Dear colleague,

The part of the electron self-energy that is of second order in the screened interaction $W$ is the crossed term

$$\Sigma_2(1,2)=i^2\,G(1,3)\,G(3,4)\,G(4,2)\,W(1,4)\,W(3,2).\tag{1}$$

I derive it for you twice, from the response to an applied potential and from Wick's theorem, and then evaluate its effect on damping in jellium.

I use Hartree atomic units and zero temperature. A label such as 1 stands for position, spin and time, and $1^+$ is infinitesimally later. Internal labels, such as 3 and 4 in (1), are integrated over, with spins summed. The Hamiltonian has a one-body part $h$ and the interaction $v(1,2)=\delta(t_1-t_2)/|\mathbf r_1-\mathbf r_2|$. The Green's function is $G(1,2)=-i\langle T\psi(1)\psi^\dagger(2)\rangle$, with $T$ the time ordering, and the density is $n=\psi^\dagger\psi$. The self-energy $\Sigma$ excludes the Hartree potential. "Order" counts explicit factors of $W$ at fixed full $G$.

## First route: response to a potential

Couple a potential $\phi$ to the density. Each time-ordered average then contains the factor $\exp[-i\phi(3)n(3)]$ and is divided by the average of that factor. Differentiating numerator and denominator gives

$$\frac{\delta G(1,2)}{\delta\phi(3)}=-\langle Tn(3)\psi(1)\psi^\dagger(2)\rangle+i\langle n(3)\rangle G(1,2).\tag{2}$$

The same four-operator average appears in the equation of motion,

$$[i\partial_{t_1}-h(1)-\phi(1)]G(1,2)+iv(1^+,3)\langle Tn(3)\psi(1)\psi^\dagger(2)\rangle=\delta(1,2).$$

Eliminate it with (2) and introduce the total potential $V(1)=\phi(1)+v(1,3)\langle n(3)\rangle$. You obtain Dyson's equation, $G^{-1}=i\partial_t-h-V-\Sigma$, with

$$\Sigma(1,3)G(3,2)=iv(1^+,3)\frac{\delta G(1,2)}{\delta\phi(3)}.\tag{3}$$

Now define the vertex, the screened interaction and the polarization:

$$\Gamma(1,2;3)=-\frac{\delta G^{-1}(1,2)}{\delta V(3)},\quad W(1,2)=v(1,3)\frac{\delta V(2)}{\delta\phi(3)},\quad P(1,2)=\frac{\delta\langle n(1)\rangle}{\delta V(2)}.$$

Differentiating the definition of $V$ gives $W=v+vPW$, or equivalently $W=v+v\chi v$ with $\chi=\delta\langle n\rangle/\delta\phi$. The time-ordered density correlation function $\chi$ is symmetric in its arguments, so $W$ is too. From $\delta G=-G\,\delta G^{-1}G$ follows

$$\frac{\delta G(1,2)}{\delta V(3)}=G(1,4)\,\Gamma(4,5;3)\,G(5,2).\tag{4}$$

Use the chain rule through $V$ in (3), insert (4), and multiply by $G^{-1}$ from the right:

$$\Sigma(1,2)=iG(1,3)\,W(1^+,4)\,\Gamma(3,2;4).\tag{5}$$

Differentiating Dyson's equation with respect to $V$, with $\Sigma$ taken as a functional of $G$, gives Hedin's vertex equation,

$$\Gamma(1,2;3)=\delta(1,2)\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta G(4,5)}\,G(4,6)\,\Gamma(6,7;3)\,G(7,5).\tag{6}$$

The first term of (6), put into (5), yields the $GW$ self-energy $\Sigma_1(1,2)=iG(1,2)W(1^+,2)$. Its derivative is

$$\frac{\delta\Sigma_1(1,2)}{\delta G(4,5)}=iW(1^+,2)\,\delta(1,4)\,\delta(2,5)+iG(1,2)\frac{\delta W(1^+,2)}{\delta G(4,5)}.$$

Because $W^{-1}=v^{-1}-P$, a variation obeys $\delta W=W\,\delta P\,W$. The last term therefore carries two factors of $W$ and enters (5) at third order. The derivative of $\Sigma_2$ also carries at least two, as does the product of the first term with a corrected vertex on the right of (6). The complete first-order vertex is thus

$$\Gamma_1(1,2;3)=iW(1^+,2)\,G(1,3)\,G(3,2).\tag{7}$$

Inserting $\Gamma_1(3,2;4)$ into (5) gives (1). The infinitesimals can be dropped there, because no $G$ in (1) joins the two ends of one interaction line.

## Second route: counting Wick contractions

Start from the ground state of $h$, with Green's function $G_0$. The Gell-Mann–Low and linked-cluster theorems give

$$G(1,2)=-i\Big\langle T\,\psi(1)\psi^\dagger(2)\exp\Big[-\frac i2\,v(3,4)\,\psi^\dagger(3)\psi^\dagger(4)\psi(4)\psi(3)\Big]\Big\rangle_{0,\ \mathrm{connected}}.$$

The term with $N$ interaction lines has the prefactor $-i(-i)^N/(2^NN!)$ and $2N+1$ contractions, each equal to $iG_0$. Permuting the lines and swapping their ends produces $2^NN!$ equal terms, which cancels the denominator. The contractions along the open electron line can be ordered without a change of sign, while each closed loop needs an odd permutation. A diagram with $L$ loops therefore has the weight

$$-i\,(-i)^N\,i^{2N+1}(-1)^L=i^N(-1)^L.\tag{8}$$

The diagrams of $\Sigma$ are those that, with the two external propagators removed, stay connected when any one electron line is cut. Pieces that hang on a single interaction line belong to the Hartree potential. Call a diagram a skeleton if it has neither a Hartree or self-energy insertion in an electron line nor a polarization insertion in an interaction line.

Deleting all insertions from a diagram leaves a unique skeleton. Since $N$ and $L$ are additive, the weight (8) is the product of the weights of the skeleton and its insertions. Summing the insertions thus turns each $G_0$ into $G$ and each $v$ into $v+v\chi v=W$. The term of order $W^N$ is the sum of the skeletons with $N$ interaction lines.

For $N=1$ the skeleton is $iGW$. For $N=2$ there are four ends to distribute. A loop carrying one end is a Hartree piece, and a diagram with one end on the open line is one too. Two arrangements remain.

**Two ends on the open line and two on a loop.** The connected diagram is the bubble,

$$-i^2G_0(1,2)\,v(1,3)\,G_0(3,4)\,G_0(4,3)\,v(4,2).\tag{9}$$

It equals $iG_0$ times $vP_0v$, with $P_0(3,4)=-iG_0(3,4)G_0(4,3)$. This is a polarization insertion, already counted in $iGW$.

**Four ends on the open line.** Label them 1, 3, 4, 2 in order along the line. They can be paired in three ways:

- The pairing (1,3)(4,2) falls apart when the middle electron line is cut, so it is no part of $\Sigma$.
- The pairing (1,2)(3,4) is a self-energy insertion, already counted in the $G$ of $iGW$.
- The pairing (1,4)(3,2) has crossed lines, survives any single cut and contains no insertion.

The crossed diagram is therefore the one skeleton with $N=2$. It has no loop, so its weight is $i^2$, and dressing its lines gives (1). Removing the factor $iG(1,3)W(1,4)$ from it leaves the vertex (7).

## What each route assumes

Both routes assume a two-body interaction between densities, and both treat $\Sigma$ as a formal power series in $W$. Neither requires a uniform system or a static $W$.

The first route assumes that $G$ is invertible and differentiable with respect to $\phi$, and that $V$ can replace $\phi$ as the independent variable. It also assumes that $\Sigma$ depends on the potential through $G$, and that the required solution of (6) is the one reached by iteration from $\Gamma=\delta\delta$. Its steps use no noninteracting reference state.

The second route assumes a nondegenerate Slater determinant as reference, so that Wick's theorem applies, and its adiabatic evolution into the interacting ground state. It further assumes that the series in $v$ may be reordered to sum the insertions. Its steps use no functional derivative.

## Static screening in jellium

For jellium I add two premises: $W$ is instantaneous, with spatial Fourier transform $W(q)$, and $G$ is replaced by the free propagator

$$G_k(t)=-ie^{-i\epsilon_kt}\,[\theta(t)(1-f_k)-\theta(-t)f_k].$$

Here $\epsilon_k=k^2/2$, and $f_k$ is the occupation of the Fermi sphere, whose radius is $k_F=(9\pi/4)^{1/3}/r_s$ at density parameter $r_s$. The background cancels the Hartree potential.

In (1) we now have $t_4=t_1$ and $t_3=t_2$. Let the two interaction lines carry $\mathbf q$ and $\mathbf q'$. The electron lines then carry $\mathbf a=\mathbf k+\mathbf q$, $\mathbf b=\mathbf k+\mathbf q'$ and $\mathbf p=\mathbf k+\mathbf q+\mathbf q'$. With $t=t_1-t_2$ and $E=\epsilon_a+\epsilon_b-\epsilon_p$, the product $G_a(t)G_b(t)G_p(-t)$ is $-i(1-f_a)(1-f_b)f_p\,e^{-iEt}$ for $t>0$ and $if_af_b(1-f_p)\,e^{-iEt}$ for $t<0$. Integrating with $e^{i\omega t-\eta|t|}$, $\eta\to0^+$, gives

$$\Sigma_2(k,\omega)=-\int\frac{d^3q\,d^3q'}{(2\pi)^6}\,W(q)W(q')\left[\frac{(1-f_a)(1-f_b)f_p}{\omega-E+i\eta}+\frac{f_af_b(1-f_p)}{\omega-E-i\eta}\right].\tag{10}$$

The bubble (9), drawn with two static lines $W$, has the same propagators, the opposite sign and a free spin sum. Its weight is $2W(q)^2$ in place of $-W(q)W(q')$. Interchanging $\mathbf q$ and $\mathbf q'$ exchanges the electrons $\mathbf a$ and $\mathbf b$, so for $W\to v$ equation (10) is the exchange partner of the direct second-order term: second-order exchange.

For the damping, take $k=k_F$ and $\omega=\epsilon_F+\xi$, with $\epsilon_F=k_F^2/2$, and work to leading order in $\xi>0$. The first term of (10) supplies $\pi\delta(\omega-E)$, all momenta lie on the Fermi sphere, and the energy integrals give $\xi^2/2$.

For the angles, put $\mathbf K=\mathbf k+\mathbf p=\mathbf a+\mathbf b$, so that $d\Omega_p=2\pi K\,dK/k_F^2$. Integrating the momentum delta function over the directions of $\mathbf a$ and $\mathbf b$ leaves $d\beta/(k_F^2K)$, where $\beta$ is the azimuth of $\mathbf a$ about $\mathbf K$, measured from $\mathbf k$. With a factor $k_F$ from each of the three radial integrals, the measure is $2\pi\,dK\,d\beta/k_F$, with total $8\pi^2$. Writing a bar for the average over it,

$$\operatorname{Im}\Sigma_2=\frac{\xi^2}{16\pi^3}\,\overline{W(q)W(q')}.$$

Define $(x,y,z)=(q,q',K)/2k_F$. Then $x=\sqrt{1-z^2}\,\sin(\beta/2)$ and $y=\sqrt{1-z^2}\,|\cos(\beta/2)|$, so the average is uniform over an octant of the unit sphere.

A static $W$ makes $\Sigma_1$ real. For comparison I therefore keep in $\Sigma_1$ the lowest order in frequency of $\operatorname{Im}W=|W|^2\operatorname{Im}P$, with $P_0$ for the polarization. This is the imaginary part of the bubble with static lines:

$$\operatorname{Im}\Sigma_1=-\frac{\xi^2}{8\pi^3}\,\overline{W(q)^2}.$$

As the model interaction I assume the Thomas–Fermi form $W(q)=4\pi/(q^2+4k_F/\pi)$. It equals $(\pi^2/k_F)\,w(x)$, where $w(x)=\lambda^2/(x^2+\lambda^2)$ and $\lambda^2=1/(\pi k_F)$. On the octant $x$ is uniform between 0 and 1, and averaging $w(y)$ about the $x$ axis gives $\lambda/\sqrt{1+\lambda^2-x^2}$. The remaining integrals over $x$ are

$$D=\overline{w(x)^2}=\frac{\lambda^2}{2(1+\lambda^2)}+\frac\lambda2\arctan\frac1\lambda,$$

$$X=\overline{w(x)w(y)}=\frac{\lambda^2}{\sqrt{1+2\lambda^2}}\arctan\frac{\sqrt{1+2\lambda^2}}{\lambda^2}.$$

The widths $\gamma_1=-2\operatorname{Im}\Sigma_1$ and $\gamma=-2\operatorname{Im}(\Sigma_1+\Sigma_2)$ are then

$$\gamma_1=\frac{\pi D}{8}\frac{\xi^2}{\epsilon_F},\qquad\gamma=\gamma_1\left(1-\frac{X}{2D}\right).$$

At $\xi$ = 0.1 eV the model gives:

| $r_s$ | $\epsilon_F$ (eV) | $\lambda^2$ | $X/2D$ | $\gamma_1$ (meV) | $\gamma$ (meV) |
|---|---|---|---|---|---|
| 2 | 12.5 | 0.332 | 0.398 | 0.134 | 0.0805 |
| 3 | 5.57 | 0.498 | 0.431 | 0.355 | 0.202 |
| 4 | 3.13 | 0.663 | 0.450 | 0.703 | 0.387 |
| 5 | 2.00 | 0.829 | 0.462 | 1.19 | 0.638 |

Since $X>0$, the crossed term narrows the line, in this model by 40% at $r_s$ = 2 and by 46% at $r_s$ = 5. Because $x$ and $y$ have the same distribution, the Cauchy–Schwarz inequality gives $X\le D$. The statically screened crossed term thus removes at most half of the $GW$ width, and it reaches one half for an interaction independent of $q$.

The removed fraction $X/2D$ climbs toward this bound as $r_s$ grows, because a larger $\lambda^2$ makes $w(x)$ flatter over the momentum transfers allowed on the Fermi sphere. The plot shows this fraction, which does not depend on $\xi$, for the Thomas–Fermi interaction, with the four densities of the table marked. At high density the interaction favors small momentum transfers, and the crossed term matters less.

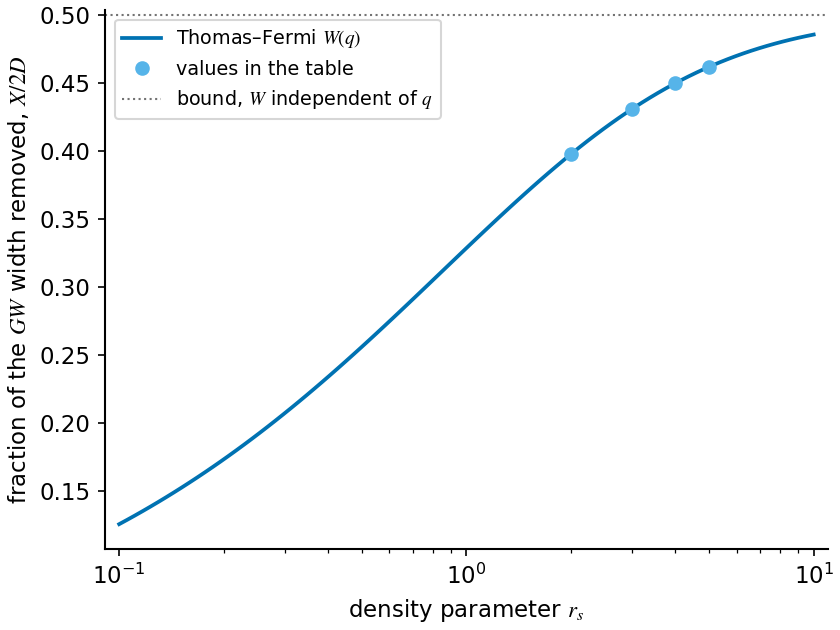

Yours sincerely